\section*{Comments on the mandrel duty cycle in repeated spacer division}

\paragraph{On ``one spacer cycle''.}
A cycle starts from a grating of mandrels. A conformal film is deposited and etched back, so that one spacer stays on each mandrel sidewall. The mandrels are then removed, and the spacers are the lines of the new grating. After transfer into the layer below, these lines are the mandrels of the next cycle. Three premises hold throughout: sidewalls are vertical, all spacers of one cycle have the same thickness, and transfer leaves every width unchanged. The duty cycle of a grating means line width divided by pitch.

In the setting considered here, two such cycles define silicon fins. The last spacers set the fin width. The target is equal fins and spaces, each of width $h=$ 15\,nm.

\paragraph{On the direction of counting.}
The specification is given at the end of the process, so the gratings are numbered backwards. Grating $0$ is the final one, and grating $k$ is the one from which $k$ cycles remain to be done. Its line width is $w_k$ and its pitch is $p_k$. The final condition is
\begin{equation}
w_0=h,\qquad p_0=2h .
\label{eq:start}
\end{equation}
The cycle that turns grating $k+1$ into grating $k$ uses the spacer thickness $w_k$, because its spacers are the lines of grating $k$.

\paragraph{On ``must have''.}
Suppose that grating $k$ is uniform. Its spaces then all have the width $p_k-w_k$. Every second space is the place of a removed mandrel, so each mandrel had precisely this width. Each remaining space lies between the facing spacers of two neighbouring mandrels. Before deposition, the distance between those mandrels was this space plus two spacer thicknesses, $(p_k-w_k)+2w_k=p_k+w_k$. Adding the mandrel width gives the mandrel pitch. Hence
\begin{equation}
w_{k+1}=p_k-w_k,\qquad p_{k+1}=2p_k .
\label{eq:rec}
\end{equation}
The uniformity of grating $k$ thus forces that of grating $k+1$. Starting from the uniform final grating, the argument fixes every earlier grating, and no second choice of widths is left. The spacers do not touch, since the space left between them is $p_k-w_k$, which is positive whenever $w_k<p_k$. This inequality holds for $k=0$, and \eqref{eq:rec} passes it on, because $p_k-w_k<2p_k$.

\paragraph{On the alternating sign.}
Let $d_k=w_k/p_k$. Dividing the two parts of \eqref{eq:rec} gives
\begin{equation}
d_{k+1}=\frac{1-d_k}{2},\qquad
d_{k+1}-\frac13=-\frac12\left(d_k-\frac13\right).
\label{eq:duty}
\end{equation}
Each added cycle halves the distance from $1/3$ and changes its side. With $d_0=1/2$ the distance starts at $1/6$, and therefore
\begin{equation}
d_n=\frac13+\frac16\left(-\frac12\right)^n .
\label{eq:dn}
\end{equation}
Multiplication by $p_n=2^{n+1}h$ yields the first mandrel of an $n$-cycle process:
\begin{equation}
p_n=2^{n+1}h,\qquad
w_n=\frac{2^{n+1}+(-1)^n}{3}\,h .
\label{eq:result}
\end{equation}
For $n=1,2,3$ the duty cycles are $1/4$, $3/8$ and $5/16$. The last term of \eqref{eq:dn} tends to zero, so the sequence tends to $1/3$.

\paragraph{On the reference process.}
Quadruple patterning has $n=2$. Equation \eqref{eq:result} gives a mandrel pitch $8h=$ 120\,nm and a mandrel width $3h=$ 45\,nm. The first spacer has thickness $w_1=h$ and the second has thickness $w_0=h$, so both are 15\,nm thick.

\paragraph{Question.}
One condition of this process is changed at a time. In which direction, and by how much, does the pattern respond?
\begin{enumerate}
\item The target half-pitch is lowered from 15\,nm to 12\,nm.
\item A third cycle is added while the final half-pitch is held.
\item A third cycle is added while the first mandrel pitch is held.
\item The fin width is lowered to 10\,nm while the fin pitch is held.
\item The first mandrel comes out 2\,nm too wide.
\item The first spacer comes out 1\,nm too thick.
\item The second spacer comes out 1\,nm too thick.
\end{enumerate}
In changes 1 to 4 the process is redesigned, so that the final grating is uniform again. In changes 5 to 7 all other settings keep their reference values, and the final grating bears the error.

\paragraph{Change 1: a smaller target.}
\emph{Reasoning.} The half-pitch is the one length in \eqref{eq:result}. All widths and pitches shrink in the same ratio, and the duty cycle stays at $3/8$. The mandrel width must fall three times as much as the half-pitch, and the mandrel pitch eight times as much.

\emph{Calculation.} The new mandrel width is 36\,nm, which is 9\,nm less than before. The new pitch is 96\,nm, a reduction of 24\,nm. Both spacers are thinned to 12\,nm.

\paragraph{Change 2: one more cycle at the same final half-pitch.}
\emph{Reasoning.} The old first mandrels now have to be made as spacers. By \eqref{eq:rec}, the new mandrel must be as wide as the space between the old ones. The old duty cycle is below $1/2$, so this space is wider than the old mandrel, and the mandrel width rises. The duty cycle moves the other way: it was above $1/3$, and \eqref{eq:duty} carries it below. A wider mandrel and a smaller duty cycle are compatible because the pitch doubles.

\emph{Calculation.} The difference of two successive members of \eqref{eq:dn} is
\begin{equation}
d_{n+1}-d_n=-\frac14\left(-\frac12\right)^n .
\label{eq:step}
\end{equation}
For $n=2$ it equals $-1/16$, so the duty cycle falls from 0.3750 to 0.3125. The mandrel width rises from $3h$ to $5h$, that is, by 30\,nm to 75\,nm, at a pitch of 240\,nm. The spacers, in order of deposition, have thicknesses $3h$, $h$ and $h$. The added first spacer is therefore 45\,nm thick.

\paragraph{Change 3: one more cycle at the same mandrel pitch.}
\emph{Reasoning.} The duty cycle in \eqref{eq:dn} depends on the number of cycles and not on the half-pitch. It falls by the same $1/16$ as in change 2. With the pitch held, this fall is a narrowing of the mandrel by one sixteenth of the pitch. The sign of the width change is thus opposite to that in change 2, although one cycle is added in both cases. The final half-pitch is halved, because $2^{n+1}h$ is held while $n$ rises by one.

\emph{Calculation.} The final half-pitch becomes 7.50\,nm. The mandrel width is five times this value, 37.5\,nm, which is 7.50\,nm less than in the reference process. Keeping the old mandrel would leave it too wide by this amount. The first of the three spacers is 22.5\,nm thick, and the other two are 7.50\,nm thick.

\paragraph{Change 4: narrower fins at the same fin pitch.}
\emph{Reasoning.} The recursion \eqref{eq:rec} does not require equal lines and spaces at the end. It requires a uniform final grating. Let the fin width be $f$, with $0<f<2h$, and keep $p_0=2h$. A narrower fin leaves a wider space, so the line one cycle earlier must be wider. One cycle further back, that wider line leaves a narrower space, so the mandrel must be narrower. Two reversals restore the sign: the first mandrel changes with the fin, by the same amount, and the first spacer changes against it.

\emph{Calculation.} With $d_0=f/(2h)$, equation \eqref{eq:duty} gives
\begin{equation}
w_n=\frac{2^{n+1}h}{3}+(-1)^n\left(f-\frac{2h}{3}\right),
\label{eq:fin}
\end{equation}
and in particular
\begin{equation}
w_1=2h-f,\qquad w_2=2h+f .
\label{eq:fin2}
\end{equation}
The first mandrel narrows to 40\,nm, a change of 5\,nm. The first spacer thickens to 20\,nm, and the second thins to 10\,nm. The chosen fin width equals $2h/3$, so the bracket in \eqref{eq:fin} vanishes. Every grating of the process then has duty cycle $1/3$, whatever the number of cycles. The limit of the sequence is thus the duty cycle that a spacer cycle reproduces.

\paragraph{On where an error goes.}
For changes 5 to 7 the four spaces in one mandrel period must be told apart. Let the mandrel have width $m$ and pitch $P$, and let the first and second spacers have thicknesses $s_1$ and $s_2$. Put the left edge of the mandrel at $x=0$. The first spacers occupy $[-s_1,0]$ and $[m,m+s_1]$. The second spacers, which become the fins, occupy
\begin{equation}
[-s_1-s_2,-s_1],\quad [0,s_2],\quad [m-s_2,m],\quad [m+s_1,m+s_1+s_2].
\label{eq:edges}
\end{equation}
Between them lie one space $a$ inside the mandrel's place, two spaces $b$ at the places of the first spacers, and one space $c$ that reaches to the next period:
\begin{equation}
a=m-2s_2,\qquad b=s_1,\qquad c=P-m-2s_1-2s_2 .
\label{eq:spaces}
\end{equation}
Setting $s_2=a=b=c=h$ returns $s_1=h$, $m=3h$ and $P=8h$, in agreement with \eqref{eq:result}. With $P$ held, errors $\delta m$, $\delta s_1$ and $\delta s_2$ give
\begin{equation}
\delta a=\delta m-2\,\delta s_2,\qquad
\delta b=\delta s_1,\qquad
\delta c=-\delta m-2\,\delta s_1-2\,\delta s_2 .
\label{eq:errors}
\end{equation}
These relations are linear, so they hold for finite errors as long as all spaces, before and after each cycle, stay positive.

\paragraph{Change 5: the mandrel is too wide.}
\emph{Reasoning.} The fins are spacers, so their width does not depend on the mandrel. The space $a$ gains what the mandrel gains, and $c$ loses the same amount. The two spaces $b$ do not respond. The mean space is unchanged, while the largest and smallest spaces move apart by twice the error.

\emph{Calculation.} The space $a$ becomes 17\,nm and $c$ becomes 13\,nm. Their difference is 4\,nm.

\paragraph{Change 6: the first spacer is too thick.}
\emph{Reasoning.} The fin width is again unaffected. Each space $b$ grows by the error. Both extra thicknesses are taken from the one space $c$, which shrinks by twice the error. The space $a$ lies inside the mandrel's place and does not respond. The range of the spaces is therefore three times the error.

\emph{Calculation.} The spaces $b$ become 16\,nm and $c$ becomes 13\,nm, with a range of 3\,nm. For equal errors, a first spacer that is too thick gives a larger range than a mandrel that is too wide, in the ratio $3:2$.

\paragraph{Change 7: the second spacer is too thick.}
\emph{Reasoning.} This error enters the fin width directly. Each of the spaces $a$ and $c$ is bounded by two second spacers that grow into it, and so loses twice the error. The spaces $b$ were covered by the second mandrels during deposition and keep their width. The mean space falls by the error, and the range is twice the error.

\emph{Calculation.} All fins become 16\,nm wide. The spaces $a$ and $c$ become 13\,nm each, while $b$ stays at 15\,nm. The range is 2\,nm.

\paragraph{The three errors side by side.}
All entries are in nm.
\begin{center}
\begin{tabular}{lccccc}
Change & fin & $a$ & $b$ & $c$ & range\\
\hline
5: mandrel & 15.0 & 17.0 & 15.0 & 13.0 & 4.0\\
6: first spacer & 15.0 & 15.0 & 16.0 & 13.0 & 3.0\\
7: second spacer & 16.0 & 13.0 & 15.0 & 13.0 & 2.0
\end{tabular}
\end{center}
In each row, four fins, one $a$, two $b$ and one $c$ add up to the mandrel pitch of 120\,nm.

\paragraph{On repairing a first-spacer error with the mandrel.}
Suppose that the first spacer has a known excess $\varepsilon>0$ and that the mandrel width may still be adjusted. By \eqref{eq:errors}, $\delta a+\delta c=-2\varepsilon$ for every $\delta m$. The smaller of these two changes is then at most $-\varepsilon$, while $\delta b=\varepsilon$. The range cannot fall below $2\varepsilon$. It reaches this value when $\delta a=\delta c=-\varepsilon$, which requires
\begin{equation}
\delta m=-\varepsilon .
\label{eq:repair}
\end{equation}
The mandrel should thus be made narrower by the excess of the first spacer. For change 6 the range falls from 3\,nm to 2\,nm. The mandrel cannot remove the remainder, because it does not enter $b$.

A first spacer that is 1\,nm too thick is compared with one of the reference thickness in the plot of the range of the spaces against the mandrel error $\delta m$, with the mandrel pitch held at 120\,nm and the second spacer at 15\,nm. With the reference thickness the range falls to zero at $\delta m=0$. With the excess the minimum lies at $\delta m=-\varepsilon$, and a range of 2\,nm remains there.

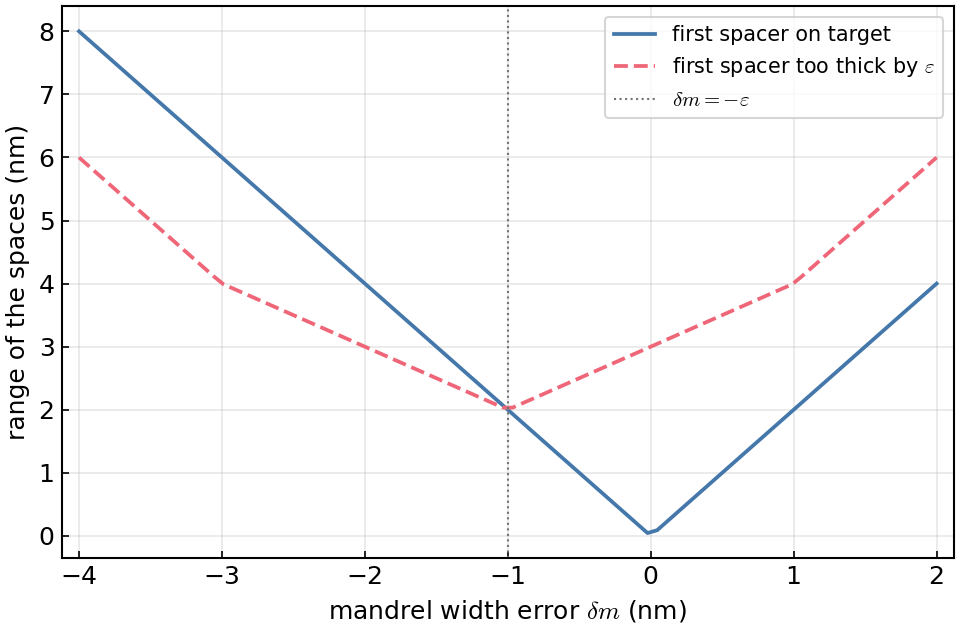

\paragraph{On repairing a second-spacer error.}
Let the second spacer have a known excess $\varepsilon$, with $0<\varepsilon<h$. Equation \eqref{eq:fin2} applies with $f=h+\varepsilon$ and asks for
\begin{equation}
s_1=h-\varepsilon,\qquad m=3h+\varepsilon .
\label{eq:repair2}
\end{equation}
All four spaces are then equal to $h-\varepsilon$. For change 7 this means a first spacer of 14\,nm and a mandrel of 46\,nm, which leave four spaces of 14\,nm. The fin pitch is uniform again, while the fins keep their excess width. The opposite signs of the two corrections are the alternating sign of \eqref{eq:fin}, read one and two cycles back from the fin.